Forward flux sampling gives the same mean rate for any nested interfaces, but its scatter depends on how alike the states stored at one interface are. We compare two progress coordinates for a macrospin with easy axis $z$ and a transverse field $h=0.1$ (in units of the anisotropy field) along $x$: the component $m_z$, and the energy $\varepsilon$ above the well bottom in units of $kT$. With damping and noise switched off, precession conserves $\varepsilon$, and Fig. 1 shows what it does to $m_z$.

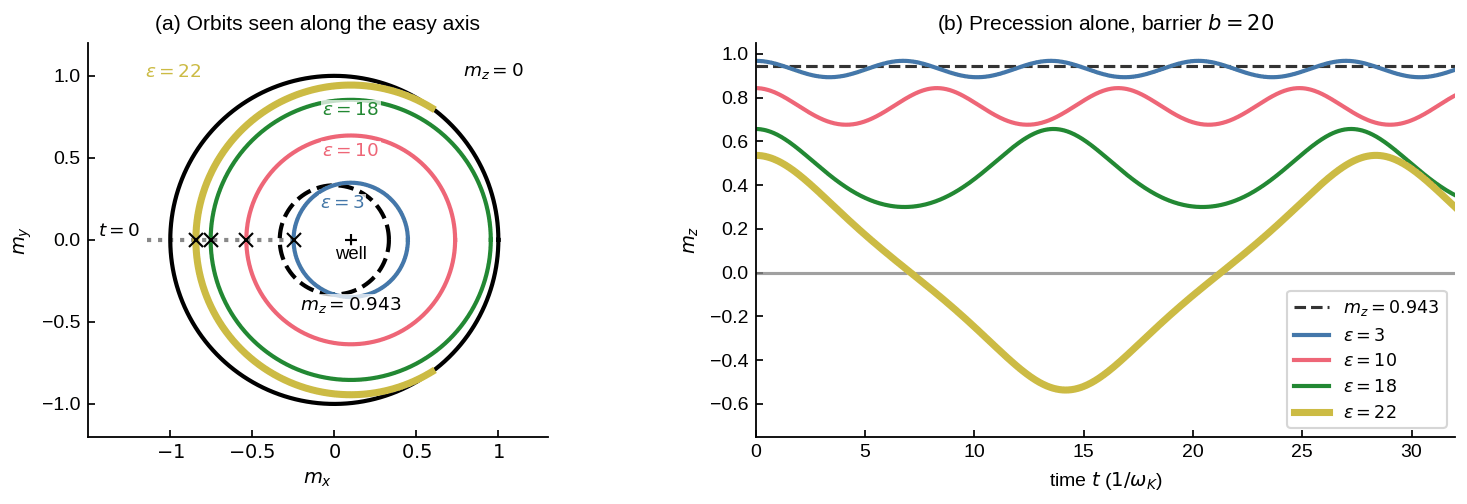

**Figure 1.** Computed precession of a macrospin at constant energy, without damping or noise, for a barrier $b=20$ and $\Delta=KV/kT=24.69$. (a) Orbits projected along the easy axis. The plus marks the well, crosses the starting points. Black circles are lines of constant $m_z$: the equator (solid) and the boundary of the starting basin $A$ when it is defined by $m_z\ge0.943$ (dashed). The $\varepsilon=22$ orbit continues on the lower hemisphere, where its projection retraces the same arc. (b) $m_z$ along the same orbits; $\omega_K$ is the precession frequency scale.

Contours of $m_z$ are centred on the origin in Fig. 1(a), whereas orbits are centred on the well, displaced by $h$. A contour of radius $\rho=\sqrt{1-m_z^2}>h$ therefore meets orbits with radii from $\rho-h$ to $\rho+h$. Since $\varepsilon$ is $\Delta$ times the squared orbit radius, a single $m_z$ interface spans an energy range

$$\delta\varepsilon=4\Delta h\sqrt{1-m_z^2}.$$

This is 3.3 at the dashed circle and 8.6 at $m_z=0.5$. The first spread produces false failures: each time the blue curve in Fig. 1(b) rises through the dashed line, a trial would be scored as a return to $A$, although no energy has been lost. The second mixes unequal prospects. Follow the green and yellow curves down through $m_z=0.5$: an interface there stores both states as equivalent, yet precession carries only one of them across the equator.

The coordinate $\Lambda=\min(\varepsilon,b)$ for $m_z>0$, continued as $2b-\min(\varepsilon,b)$ for $m_z\le0$, is constant on all four orbits. This includes the yellow one, which has $\Lambda=b$ in both hemispheres. Reaching the interface $\Lambda=b$ is thus not yet a reversal; the last stage must still determine in which well the spin loses its excess energy.

At this barrier, sampling with $\Lambda$ gave $37.4\pm2.0\ \mathrm{s^{-1}}$, and a smaller run with $m_z$ gave $37\pm14\ \mathrm{s^{-1}}$. The means agree, as they should, but the squared relative error times cost is about 25 times larger with $m_z$. That ratio is only a rough indication, because the replica rates behind it are strongly skewed.